Dear colleague,

For your amine-substituted phenol, oxidised in acetonitrile, the rate constant is a double sum over proton states. I derive it twice, first from a quantum solvent in the time domain and then from classical passages through level crossings, so that you can see which premise supports which factor.

\section*{The model and the result}

In the reactant state R the proton sits on the phenol oxygen, hydrogen-bonded to the amine nitrogen, and a one-electron oxidant stands beside the phenol. In the product state P the electron has moved to the oxidant and the proton to the nitrogen, in one concerted step. I take the phenol and the oxidant as an assembled pair of fixed geometry, with a fixed distance between oxygen and nitrogen. The rate constant $k$ is therefore of first order, in s$^{-1}$, and the formation of the pair is not part of it.

Throughout, $\mu$ labels the proton levels of R and $\nu$ those of P. Their energies $\epsilon_\mu$ and $\epsilon_\nu$ are each counted from the lowest proton level of their own state. The free energy $\Delta G^0$ leads from R to P with the proton in the lowest level on both sides, so it already contains the difference in zero-point energy. The electronic coupling $V_{\rm el}$ is taken as independent of the proton and solvent coordinates. With proton wavefunctions $\varphi_\mu$ and $\chi_\nu$, the coupling between two vibronic states is then
\begin{equation}
V_{\mu\nu}=V_{\rm el}S_{\mu\nu},\qquad
S_{\mu\nu}=\int \varphi_\mu^*(r)\,\chi_\nu(r)\,dr .
\label{coupling}
\end{equation}
The solvent responds linearly to the change of charge, with reorganisation energy $\lambda$, the same for every pair of proton levels. The result to be derived is
\begin{equation}
k=\sum_\mu P_\mu\sum_\nu\frac{|V_{\rm el}S_{\mu\nu}|^2}{\hbar}
\sqrt{\frac{\pi}{\lambda k_BT}}\,
\exp\!\left[-\frac{\Delta_{\mu\nu}^2}{4\lambda k_BT}\right],
\label{result}
\end{equation}
\begin{equation}
\Delta_{\mu\nu}=\Delta G^0+\epsilon_\nu-\epsilon_\mu+\lambda ,\qquad
P_\mu=\frac{e^{-\epsilon_\mu/k_BT}}{Q_R},\qquad
Q_R=\sum_\mu e^{-\epsilon_\mu/k_BT}.
\label{defs}
\end{equation}

If you take the reaction free energy from an equilibrium constant, it refers to all proton levels together. With $Q_P=\sum_\nu e^{-\epsilon_\nu/k_BT}$ it is
\begin{equation}
\Delta G_{\rm tot}=\Delta G^0-k_BT\ln\frac{Q_P}{Q_R},
\label{gtot}
\end{equation}
and you must solve this for $\Delta G^0$ before you use (\ref{result}).

\section*{First route: a quantum solvent in the time domain}

A solvent with linear response can be represented by harmonic oscillators whose frequencies $\omega_j$ stay the same on electron transfer while their centres shift by $d_j$. In mass-weighted coordinates the Hamiltonians of one oscillator in R and P are
\begin{equation}
h_j=\tfrac12\left(p_j^2+\omega_j^2x_j^2\right),\qquad
h_j'=\tfrac12\left[p_j^2+\omega_j^2(x_j-d_j)^2\right].
\label{bath}
\end{equation}
The energy released when the oscillators relax after a sudden transfer is
\begin{equation}
\lambda=\sum_j\lambda_j,\qquad \lambda_j=\tfrac12\omega_j^2d_j^2 .
\label{lambda}
\end{equation}

Let $\alpha$ be a solvent state of R with energy $E_\alpha$ and Boltzmann weight $w_\alpha$, and let $\beta$ be a solvent state of P with energy $E_\beta$. For weak coupling and a dense set of final states, Fermi's golden rule gives
\begin{equation}
k=\frac{2\pi}{\hbar}\sum_{\mu\nu}P_\mu|V_{\mu\nu}|^2
\sum_{\alpha\beta}w_\alpha|\langle\beta|\alpha\rangle|^2
\,\delta(E_\alpha+\epsilon_\mu-E_\beta-\epsilon_\nu-\Delta G^0).
\label{golden}
\end{equation}
I write the delta function as $\delta(E)=(2\pi\hbar)^{-1}\int_{-\infty}^{\infty}e^{iEt/\hbar}dt$. The sum over $\beta$ is then a completeness relation, and the solvent enters through a product of thermal averages:
\begin{equation}
k=\sum_{\mu\nu}P_\mu\frac{|V_{\mu\nu}|^2}{\hbar^2}
\int_{-\infty}^{\infty}\!dt\;
e^{-i(\Delta G^0+\epsilon_\nu-\epsilon_\mu)t/\hbar}
\prod_jC_j(t),
\label{timeint}
\end{equation}
\begin{equation}
C_j(t)=\left\langle e^{ih_jt/\hbar}e^{-ih_j't/\hbar}\right\rangle .
\label{cdef}
\end{equation}

To evaluate $C_j$ I drop the index $j$ for a moment. The operator $D=e^{-idp/\hbar}$ shifts the oscillator, so that $h'=DhD^\dagger$. Hence
\begin{equation}
e^{iht/\hbar}e^{-ih't/\hbar}
=e^{iht/\hbar}De^{-iht/\hbar}D^\dagger
=e^{A}e^{B},\quad
A=-\frac{id\,p(t)}{\hbar},\quad B=\frac{id\,p}{\hbar},
\label{ab}
\end{equation}
where $p(t)=p\cos\omega t-\omega x\sin\omega t$. The commutator of $A$ and $B$ is a number,
\begin{equation}
[A,B]=\frac{d^2}{\hbar^2}[p(t),p]=-\frac{i\omega d^2}{\hbar}\sin\omega t ,
\label{comm}
\end{equation}
and therefore $e^Ae^B=e^{A+B}e^{[A,B]/2}$. The sum $A+B$ is linear in $x$ and $p$, and for such an operator the thermal average over a harmonic oscillator obeys Bloch's theorem, $\langle e^{A+B}\rangle=e^{\langle(A+B)^2\rangle/2}$. With $\langle xp+px\rangle=0$ and $\langle p^2\rangle=\frac12\hbar\omega\coth(\hbar\omega/2k_BT)$ the exponent becomes
\begin{equation}
\tfrac12\langle(A+B)^2\rangle
=-\frac{d^2}{\hbar^2}\langle p^2\rangle(1-\cos\omega t)
=-\frac{\omega d^2}{2\hbar}\coth\frac{\hbar\omega}{2k_BT}\,(1-\cos\omega t).
\label{bloch}
\end{equation}
Since $\omega d^2/2\hbar=\lambda_j/\hbar\omega_j$, the two exponents combine to
\begin{equation}
C_j(t)=\exp\!\left\{-\frac{\lambda_j}{\hbar\omega_j}
\left[\coth\frac{\hbar\omega_j}{2k_BT}\,(1-\cos\omega_jt)
+i\sin\omega_jt\right]\right\}.
\label{cosc}
\end{equation}

Now comes the premise that makes the solvent classical: all its modes are slow. I take the limit $\omega_j\to0$ at fixed $\lambda_j$, $T$ and $t$. Then $\coth(\hbar\omega_j/2k_BT)\to2k_BT/\hbar\omega_j$, $1-\cos\omega_jt\to\omega_j^2t^2/2$ and $\sin\omega_jt\to\omega_jt$. The frequencies cancel, and the product over modes depends on the total $\lambda$ alone:
\begin{equation}
\prod_jC_j(t)\;\to\;
\exp\!\left[-\frac{i\lambda t}{\hbar}-\frac{\lambda k_BT\,t^2}{\hbar^2}\right].
\label{slow}
\end{equation}
With this limit inserted in (\ref{timeint}), the time integral is Gaussian. The sine part of the integrand is odd and vanishes, which leaves
\begin{equation}
\int_{-\infty}^{\infty}\!dt\;
e^{-\lambda k_BTt^2/\hbar^2}\cos\frac{\Delta_{\mu\nu}t}{\hbar}
=\hbar\sqrt{\frac{\pi}{\lambda k_BT}}\,
\exp\!\left[-\frac{\Delta_{\mu\nu}^2}{4\lambda k_BT}\right].
\label{gauss}
\end{equation}
Multiplication by $P_\mu|V_{\mu\nu}|^2/\hbar^2$ and summation over $\mu$ and $\nu$ give (\ref{result}).

\section*{Second route: classical passages through crossings}

This route uses neither oscillators nor a time correlation function. Let $X$ be the energy needed to switch the pair from R to P at a frozen solvent configuration, with the proton in its lowest level before and after. At given $X$ the Boltzmann factors of the two states differ by $e^{-X/k_BT}$. The free-energy curves along $X$ therefore obey
\begin{equation}
G_P(X)-G_R(X)=X .
\label{gap}
\end{equation}
Linear response makes $G_R$ a parabola. I write its minimum as $X_R$, set $G_R(X_R)=0$, and define $\lambda$ by its curvature, $G_R=(X-X_R)^2/4\lambda$. Equation (\ref{gap}) then fixes the other curve:
\begin{equation}
G_P(X)=\frac{(X-X_R+2\lambda)^2}{4\lambda}+X_R-\lambda .
\label{gp}
\end{equation}
The curve $G_P$ has the same curvature, and its minimum lies at $X_R-2\lambda$. After a vertical switch at $X_R$ the solvent relaxes by $G_P(X_R)-G_P(X_R-2\lambda)=\lambda$, so this $\lambda$ is the reorganisation energy. The two minima differ by $\Delta G^0=X_R-\lambda$, hence $X_R=\Delta G^0+\lambda$. The normalised distribution of $X$ in the reactant is
\begin{equation}
\rho(X)=\frac{1}{\sqrt{4\pi\lambda k_BT}}
\exp\!\left[-\frac{(X-\Delta G^0-\lambda)^2}{4\lambda k_BT}\right].
\label{rho}
\end{equation}

For proton levels $\mu$ and $\nu$ the gap is $X+\epsilon_\nu-\epsilon_\mu$. The two vibronic states thus cross at
\begin{equation}
X_{\mu\nu}=\epsilon_\mu-\epsilon_\nu .
\label{cross}
\end{equation}
Each pair of levels has its own crossing condition, and the solvent has to fluctuate to that value of $X$.

Consider one passage, with $t=0$ at the crossing and $u=dX/dt$ constant while the states exchange population. The gap is then $ut$, and the relative phase of the two states is $ut^2/2\hbar$. To first order in the coupling, the probability of arriving in $\nu$ is
\begin{equation}
p_{\mu\nu}(u)=\frac{|V_{\mu\nu}|^2}{\hbar^2}
\left|\int_{-\infty}^{\infty}\!e^{iut^2/2\hbar}\,dt\right|^2
=\frac{2\pi|V_{\mu\nu}|^2}{\hbar|u|} .
\label{lz}
\end{equation}
The Fresnel integral follows from $\int e^{-(\eta-ib)t^2}dt=\sqrt{\pi/(\eta-ib)}$, whose squared modulus is $\pi/\sqrt{\eta^2+b^2}$, with $b=u/2\hbar$ and $\eta\to0^+$.

Next I count the passages. Let $f(u)$ be the normalised distribution of $u$ at the crossing. In a time $dt$, trajectories that start within $|u|\,dt$ of the crossing, on the side they come from, pass through it. The number of passages per unit time is therefore $\rho(X_{\mu\nu})|u|f(u)\,du$. Both signs of $u$ count, because the solvent can cross from either side. The rate for one pair of levels becomes
\begin{equation}
k_{\mu\nu}=\rho(X_{\mu\nu})\int_{-\infty}^{\infty}\!f(u)\,|u|\,
\frac{2\pi|V_{\mu\nu}|^2}{\hbar|u|}\,du
=\frac{2\pi|V_{\mu\nu}|^2}{\hbar}\,\rho(X_{\mu\nu}) .
\label{flux}
\end{equation}
A fast solvent crosses more often but converts less per passage, and the speed drops out.

Equation (\ref{lz}) exceeds one for very small $|u|$, so the slow passages need a closer look. The Landau--Zener formula for a linear gap with constant coupling gives $1-e^{-g/|u|}$ with $g=2\pi|V_{\mu\nu}|^2/\hbar$. The product $|u|(1-e^{-g/|u|})$ never exceeds $g$, and divided by $g$ it tends to one as $g\to0$ at every nonzero $u$. By dominated convergence the velocity integral in (\ref{flux}) is therefore correct to order $|V_{\mu\nu}|^2$, slow passages included.

Finally, (\ref{rho}) at the crossing (\ref{cross}) has the exponent $-\Delta_{\mu\nu}^2/4\lambda k_BT$, and the prefactors combine as
\begin{equation}
\frac{2\pi}{\hbar}\,\frac{1}{\sqrt{4\pi\lambda k_BT}}
=\frac{1}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}} .
\label{pref}
\end{equation}
Summing $P_\mu k_{\mu\nu}$ over all pairs of levels gives (\ref{result}) again.

\section*{Two consequences for your data}

The first concerns the reverse reaction. Its terms follow from (\ref{result}) when R and P exchange roles. With $\delta=\Delta G^0+\epsilon_\nu-\epsilon_\mu$, the difference of the squares $(\lambda+\delta)^2-(\lambda-\delta)^2$ is $4\lambda\delta$. Each forward term is thus its reverse partner times the same factor, and the sums obey
\begin{equation}
\frac{k}{k_{\rm rev}}=\frac{Q_P}{Q_R}\,e^{-\Delta G^0/k_BT}
=e^{-\Delta G_{\rm tot}/k_BT}.
\label{balance}
\end{equation}
The rate expression is consistent with the equilibrium constant, provided that $\Delta G^0$ is defined as above.

The second concerns a series of oxidants with the same $\lambda$, $V_{\rm el}$ and proton states. Differentiation of (\ref{result}) gives
\begin{equation}
-k_BT\,\frac{\partial\ln k}{\partial\Delta G^0}
=\frac12\left[1+\frac{\Delta G^0+\langle\epsilon_\nu-\epsilon_\mu\rangle}{\lambda}\right],
\label{slope}
\end{equation}
where the average weights each pair of levels by its share of $k$. Product excitation raises this slope, and thermal excitation of the reactant proton lowers it.

\section*{A model calculation}

To show how the terms compete, I evaluate a model at 298 K. Its assumed parameters are $\lambda=$ 1.0 eV, $\Delta G^0=$ −0.30 eV and $V_{\rm el}=$ 10 meV. The proton moves in two harmonic wells with an assumed common quantum $\hbar\Omega=$ 0.30 eV and an assumed shift $a=$ 0.50 \AA\ between their centres. For equal quanta the Franck--Condon factors from the two lowest reactant levels are
\begin{equation}
|S_{0\nu}|^2=\frac{e^{-s}s^\nu}{\nu!},\qquad
|S_{1\nu}|^2=\frac{e^{-s}s^{\nu-1}(\nu-s)^2}{\nu!},\qquad
s=\frac{m_p\Omega a^2}{2\hbar},
\label{fc}
\end{equation}
with $m_p$ the proton mass. Here $s=$ 9.04. I keep $\mu=0,1$ and $\nu=0,\dots,6$, and obtain $k=$ 1.81 $\mu$s$^{-1}$. Four of the terms are listed here, with their shares of this sum.

\begin{center}
\begin{tabular}{cccc}
$\mu\to\nu$ & $10^4|S_{\mu\nu}|^2$ & $\Delta_{\mu\nu}^2/4\lambda$ (eV) & share of $k$ (\%)\\
\hline
$0\to0$ & 1.19 & 0.122 & 93.82\\
$0\to1$ & 10.8 & 0.250 & 5.92\\
$0\to2$ & 48.6 & 0.422 & 0.03\\
$1\to0$ & 10.8 & 0.0400 & 0.18
\end{tabular}
\end{center}

The $0\to1$ term has the larger overlap but the higher barrier, and in this model it contributes less than $0\to0$. The $1\to0$ term has the lowest barrier of the four, and its small Boltzmann population keeps its share below that of $0\to1$.

This competition between overlap and barrier depends on the driving force, and the figure shows the shares of three terms in $k$ against $\Delta G^0$, with $\lambda=$ 1.0 eV, $\hbar\Omega=$ 0.30 eV, $a=$ 0.50 \AA\ and $T=$ 298 K held fixed. As $\Delta G^0$ becomes more negative, the $0\to1$ term overtakes $0\to0$ at -0.77 eV, and near the left edge $0\to2$ becomes the largest in its turn.

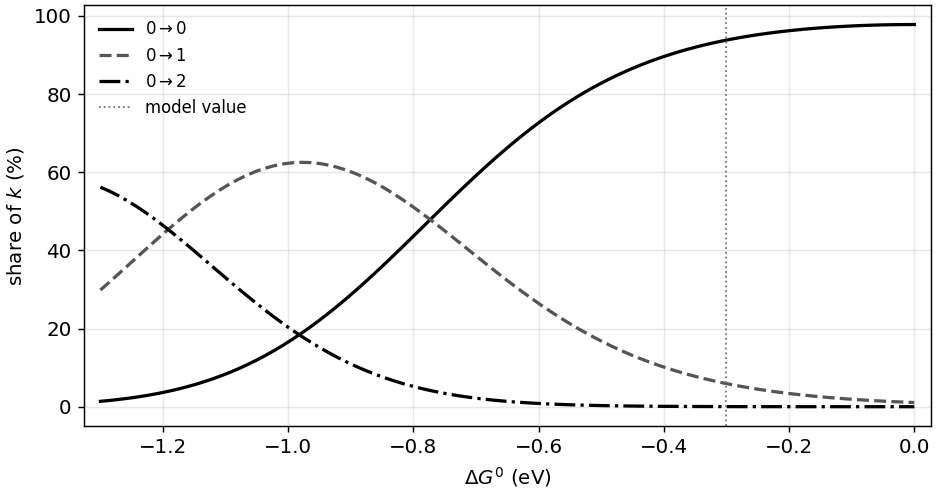

\section*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The pair has a fixed geometry, and R and P are well-defined states joined by a constant $V_{\rm el}$.
\item The reactant proton levels keep their Boltzmann populations while the reaction runs.
\item The rate is kept to second order in $V_{\mu\nu}$. This is the vibronically non-adiabatic limit.
\item The solvent responds linearly, is classical, and has the same $\lambda$ for every pair of proton levels.
\end{itemize}

The first route assumes in addition that the solvent is a dense set of harmonic modes with unchanged frequencies. Its classical step requires $\hbar\omega_j\ll k_BT$, and $\omega_jt\ll1$ for as long as the Gaussian in (\ref{slow}) lasts. That time is $\hbar/\sqrt{\lambda k_BT}$, or 4.11 fs in the model above. When $\lambda>k_BT$, as there, the first condition implies the second. If one of your modes is too fast for this, keep its full factor (\ref{cosc}) in (\ref{timeint}) and take the slow limit for the others.

The second route needs no normal modes and no spectrum of frequencies. It assumes instead that $X$ follows a classical trajectory with a definite velocity at the crossing. This velocity must stay constant over the time $\sqrt{2\pi\hbar/|u|}$, which is the modulus of the integral in (\ref{lz}). The route also assumes that the phase between R and P is lost from one passage to the next, so that probabilities add, and that the reactant solvent keeps its equilibrium distribution (\ref{rho}) up to the crossing. If solvent relaxation is too slow to restore that distribution, the passage count behind (\ref{flux}) loses its basis, and with it this derivation of (\ref{result}).